# Critical heat capacity: common offset, amplitude ratio and crossovers

## Model and dimensions

Take an $N$-component order parameter $\phi$, such as the staggered magnetisation of an antiferromagnet, in an infinite sample at zero field in $d=4-\epsilon$ dimensions. Its statistical weight is $e^{-H}$, with

$$H=\int dV\left[\tfrac12(\nabla\phi)^2+\tfrac12 r_0\phi^2+\frac{g_0}{4!}(\phi^2)^2\right],\qquad g_0>0.$$

Integrals are dimensionally regularised, so $r_0$ vanishes at the critical temperature $T_c$. Let $f$ be the free energy per volume in units of $k_BT$. The labels $+$ and $-$ mean above and below $T_c$.

Since $H$ is a pure number, $r_0$, $g_0$ and $\partial^2f/\partial r_0^2$ scale as length to the powers $-2$, $-\epsilon$ and $\epsilon$. On each side, $g_0\,\partial^2f/\partial r_0^2$ is therefore a function of the single combination $g_0|r_0|^{-\epsilon/2}$. For $\epsilon>0$ this expansion parameter diverges at $T_c$, so the perturbation series must be resummed.

Introduce an inverse length $\mu$ and renormalised parameters $r$ and $u$:

$$r_0=Z_rr,\qquad g_0=\frac{\mu^\epsilon Z_uu}{K_d},\qquad K_d=\frac{2}{(4\pi)^{d/2}\Gamma(d/2)}.$$

Write $x=|r|/\mu^2$. We assume that at a microscopic length $\xi_0=1/\mu$ the ratio $r/\mu^2$ equals $t=(T-T_c)/T_c$, so that $x=|t|$.

We take as premises the standard minimal-subtraction functions, with $\mu$ varied at fixed $r_0$ and $g_0$:

$$Z_r=1+\frac{(N+2)u}{6\epsilon}+O(u^2),\qquad Z_u=1+\frac{(N+8)u}{6\epsilon}+O(u^2),$$

$$\beta=\mu\frac{du}{d\mu}=-\epsilon u+\frac{N+8}{6}u^2-\frac{3N+14}{12}u^3+O(u^4),$$

$$\gamma=\mu\frac{d\ln r}{d\mu}=\frac{N+2}{6}u\left(1-\frac{5u}{12}\right)+O(u^3).$$

## The additive subtraction

Above $T_c$, $\partial^2f/\partial r^2$ is the vertex function with two insertions of $\phi^2/2$ and no legs. Define

$$c=-\frac{\mu^\epsilon}{K_d}\frac{\partial^2f}{\partial r^2}-P(u),\qquad C=\frac{k_BK_d}{\xi_0^d}\,c.$$

Here $C$ is the critical heat capacity per volume: the term with two $r$ derivatives, with its prefactor taken at $T_c$. The constant $P$ removes the remaining poles in $\epsilon$.

A fluctuation mode of squared mass $m$ contributes $-K_dh\,m^{d/2}/d$ to $f$, as follows by integrating twice in $m$ the relation

$$\int_0^\infty\frac{k^{d-1}dk}{(k^2+m)^2}=\left(1-\frac\epsilon2\right)h\,m^{-\epsilon/2},\qquad h=\frac{\pi}{2\sin(\pi\epsilon/2)},$$

multiplied by $-K_d/2$. Above $T_c$ there are $N$ modes with $m=r_0$, and we add the two-loop figure-eight diagram. Below $T_c$, at the minimum $\phi^2=6|r_0|/g_0$, one mode has $m=2|r_0|$, while $N-1$ massless modes contribute zero at one loop. Thus

$$f_+=-\frac{NK_dh}{d}r_0^{d/2}+\frac{N(N+2)}{24}g_0K_d^2h^2r_0^{2-\epsilon},$$

$$f_-=-\frac{3r_0^2}{2g_0}-\frac{K_dh}{d}(2|r_0|)^{d/2}.$$

Inserting $Z_r$ and expanding $f_+$ gives the poles

$$P=\frac{N}{2\epsilon}+\frac{N(N+2)u}{12\epsilon^2}+O(u^2).$$

The first survives at $u=0$, where $Z_r=1$, so it has to be subtracted. The two terms of $f_-$ supply $(N-4)/(2\epsilon)$ and $2/\epsilon$, which add up to the same pole. The finite parts, up to terms of order $u$ and $\epsilon$, are

$$c_+=-\frac N4(1+\ln x),\qquad c_-=\frac3u-1-\ln 2x. \tag{1}$$

Because $f$ does not depend on $\mu$, the subtraction produces an inhomogeneous renormalisation-group equation:

$$\left(\mu\partial_\mu+\beta\partial_u+\gamma r\partial_r-\kappa\right)c=B(u),\qquad \kappa=\epsilon-2\gamma, \tag{2}$$

$$B=\kappa P-\beta\,\partial_uP=\frac N2+O(u^2).$$

Above $T_c$, every vacuum diagram contains a closed loop of component indices, so $B$ carries a factor $N$. By the renormalisability of the model, the counterterms are independent of the phase, so both sides share this source.

## The fixed point

For small positive $\epsilon$, $\beta$ vanishes at

$$u^*=\frac{6\epsilon}{N+8}\left[1+\frac{3(3N+14)}{(N+8)^2}\epsilon\right]+O(\epsilon^3).$$

Evaluate $\gamma$, $\kappa$ and $B$ there, and define $\nu=1/(2-\gamma)$ and $\alpha=\nu\kappa=2-d\nu$:

$$\alpha=\frac{4-N}{2(N+8)}\epsilon-\frac{(N+2)^2(N+28)}{4(N+8)^3}\epsilon^2+O(\epsilon^3). \tag{3}$$

Equation (2) becomes $x\,dc/dx+\alpha c=-\nu B$. For $\alpha\ne0$ its solution is

$$c_\pm=\frac{a_\pm}{\alpha}x^{-\alpha}-\frac{\nu B}{\alpha},\qquad a_\pm=\nu B+\alpha\,c_\pm(x=1).$$

Multiplying by $k_BK_d/\xi_0^d$ gives

$$C_\pm=\frac{A_\pm}{\alpha}|t|^{-\alpha}+B_{cr}. \tag{4}$$

The offset $B_{cr}$ comes from the shared source and is the same on both sides.

To find the amplitudes, use (1) and $3\kappa/u^*=(4-N)/2-2\epsilon+O(\epsilon^2)$. Through first order,

$$\frac{a_+}{\nu}=\frac N2\left(1-\frac\kappa2\right),\qquad \frac{a_-}{\nu}=2\left[1-\epsilon-\frac\kappa2(1+\ln2)\right].$$

With $\kappa/2=\alpha+O(\epsilon^2)$, their quotient is $(N/4)(1+\epsilon+\alpha\ln2)$ to this order, or

$$\frac{A_+}{A_-}=\frac N4\,2^\alpha(1+\epsilon)+O(\epsilon^2). \tag{5}$$

By (4), $C_+$ plotted against $C_-$ at equal $|t|$ is a straight line with this slope, whatever the offset.

## Away from the fixed point

Rescale $\mu$ by a factor $\ell$, and let the coupling run as $\ell\,d\bar u/d\ell=\beta(\bar u)$ with $\bar u(1)=u$. Stop where the running $x$ equals 1. Integrating (2) gives

$$c_\pm(x,u)=E(\ell)\,c_\pm(1,\bar u)+\int_\ell^1EB\,\frac{d\ell'}{\ell'},\qquad E(\ell)=\exp\int_\ell^1\kappa\,\frac{d\ell'}{\ell'}.$$

Neither $E$ nor the integral depends on the sign of $t$. A starting value $0<u<u^*$ therefore rescales both asymptotic amplitudes equally and shifts both offsets equally.

Now keep the leading order in $\epsilon$ at fixed $x^\epsilon$ and fixed $w=(N+8)u/(6\epsilon)$, with $0<w<1$ and $x\le1$. Then $\ell^{-\epsilon}=x^{-\epsilon/2}$, $\bar u=u\ell^{-\epsilon}/Y$ and $E=\ell^{-\epsilon}Y^{p-1}$, where

$$Y=1+w\left(x^{-\epsilon/2}-1\right),\qquad p=\frac{4-N}{N+8}.$$

In units of the mean-field jump $\Delta C=3k_BK_d/(u\xi_0^d)$,

$$\frac{C_+}{\Delta C}=\frac{N(Y^p-1)}{4-N},\qquad \frac{C_-}{\Delta C}=\frac{4Y^p-N}{4-N}. \tag{6}$$

The common offset is $B_{cr}=-N\Delta C/(4-N)$.

## Limits and crossovers

**Weak coupling or large $|t|$.** For $\delta=Y-1\ll1$, equation (6) gives the jump with small fluctuation terms:

$$\frac{C_+}{\Delta C}=\frac{N\delta}{N+8}+O(\delta^2),\qquad \frac{C_-}{\Delta C}=1+\frac{4\delta}{N+8}+O(\delta^2).$$

**Small $|t|$.** The two parts of $Y=(1-w)+wx^{-\epsilon/2}$ are equal at the Ginzburg crossover

$$t_G=\left(\frac{w}{1-w}\right)^{2/\epsilon}.$$

For $x\ll t_G$,

$$Y^p=w^px^{-\epsilon p/2}\left[1+p\,(x/t_G)^{\epsilon/2}+\dots\right].$$

This reproduces (4) with the first-order exponent $\alpha=\epsilon p/2$. As $w\to1$, $t_G$ diverges and the correction disappears. In three dimensions $w=(N+8)k_B/(4\pi^2\Delta C\,\xi_0^3)$, so for small $w$ at fixed jump, $t_G$ scales as $\xi_0^{-6}$.

**Small $\epsilon$.** With $L=\ln(1/x)$ and $u$ fixed,

$$Y=1+\frac{(N+8)uL}{12}\left(1+\frac{\epsilon L}{4}+\dots\right).$$

Thus $Y$ is linear in $L$ for $L\ll2/\epsilon$.

**Small and large $N$.** At fixed $Y$, small $N$ gives $C_+/\Delta C=N(\sqrt Y-1)/4+O(N^2)$ and $C_-/\Delta C=\sqrt Y+O(N)$. Large $N$ gives, through order $1/N$,

$$\frac{C_+}{\Delta C}=1-\frac1Y+\frac4N\left(1-\frac{1+3\ln Y}{Y}\right),\qquad \frac{C_-}{\Delta C}=1+\frac4N\left(1-\frac1Y\right).$$

The divergence at small $N$ turns into a finite cusp where $\alpha$ changes sign. By (3), this happens at $N=4-4\epsilon+O(\epsilon^2)$.

**Small $\alpha$.** At the fixed point,

$$c_\pm=c_\pm(x=1)+a_\pm L\left(1+\frac{\alpha L}{2}+\dots\right).$$

The heat capacity is logarithmic for $|\alpha|L\ll1$. At $\alpha=0$ both amplitudes $a_\pm$ equal $\nu B$. Equation (5) agrees, since $N=4-4\epsilon$ gives $(1-\epsilon)(1+\epsilon)=1+O(\epsilon^2)$.

## Numbers for a model antiferromagnet

Take an isotropic model antiferromagnet with $N=3$ and the assumed parameters $T_c$ = 100 K, $\xi_0$ = 0.5 nm and $w$ = 0.1. All results below belong to this model, with $\epsilon=1$ inserted in the truncated formulas.

The jump is 0.308 J/(cm³ K). The crossover lies at $t_G$ = 0.0123, or 1.23 K from the transition. Equation (6) has the offset −0.923 J/(cm³ K) and gives:

| Reduced temperature $x$ | $Y$ | $C_+$ in J/(cm³ K) | $C_-$ in J/(cm³ K) |
|---|---|---|---|
| 0.1 | 1.22 | 0.0166 | 0.330 |
| 0.01 | 1.90 | 0.0555 | 0.382 |
| 0.0001 | 10.9 | 0.224 | 0.606 |
| 0.000001 | 101 | 0.481 | 0.949 |

The relative correction $p\sqrt{x/t_G}$ to the power law falls to 0.01 at 14.9 mK from $T_c$.

The reduced temperature $x$ is varied in the plot of both branches of (6), with $N=3$, $\epsilon=1$, $\xi_0$ = 0.5 nm and $w$ = 0.1 held fixed. At $x=1$ they take the mean-field values $C_+=0$ and $C_-=\Delta C$, and both rise as $T_c$ is approached. Only well below $t_G$ = 0.0123 do they merge with the power laws (4), drawn with the first-order exponent and the common offset $B_{cr}$.

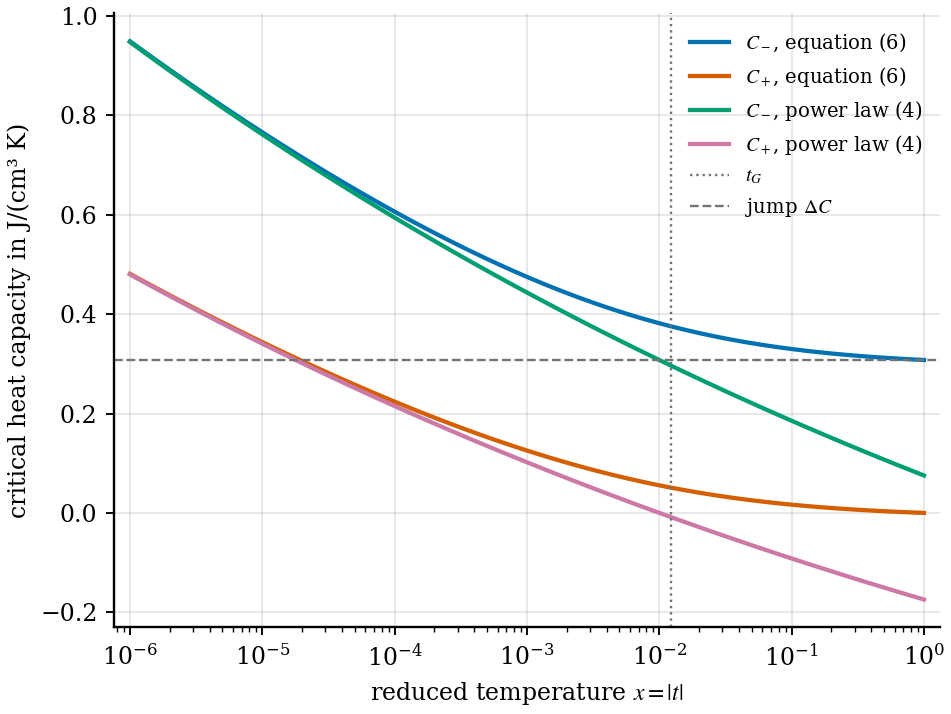

At the order of this table, $\alpha$ = 0.0455 and $A_+/A_-=3/4$. The second-order term in (3) reverses the sign, giving $\alpha$ = −0.100. With this negative exponent, the fixed-point solution $c_\pm$ tends to the finite value $-\nu B/\alpha$ at $T_c$, and halving the distance to that value requires reducing $|t|$ by a factor of 1000.

Equation (5) with the second-order exponent gives $A_+/A_-$ = 1.40. Its expansion to first order in $\epsilon$ gives 1.52; the two forms differ at order $\epsilon^2$, which (5) leaves undetermined. Both exceed 1, so in this model the first correction reverses the ordering of the two amplitudes.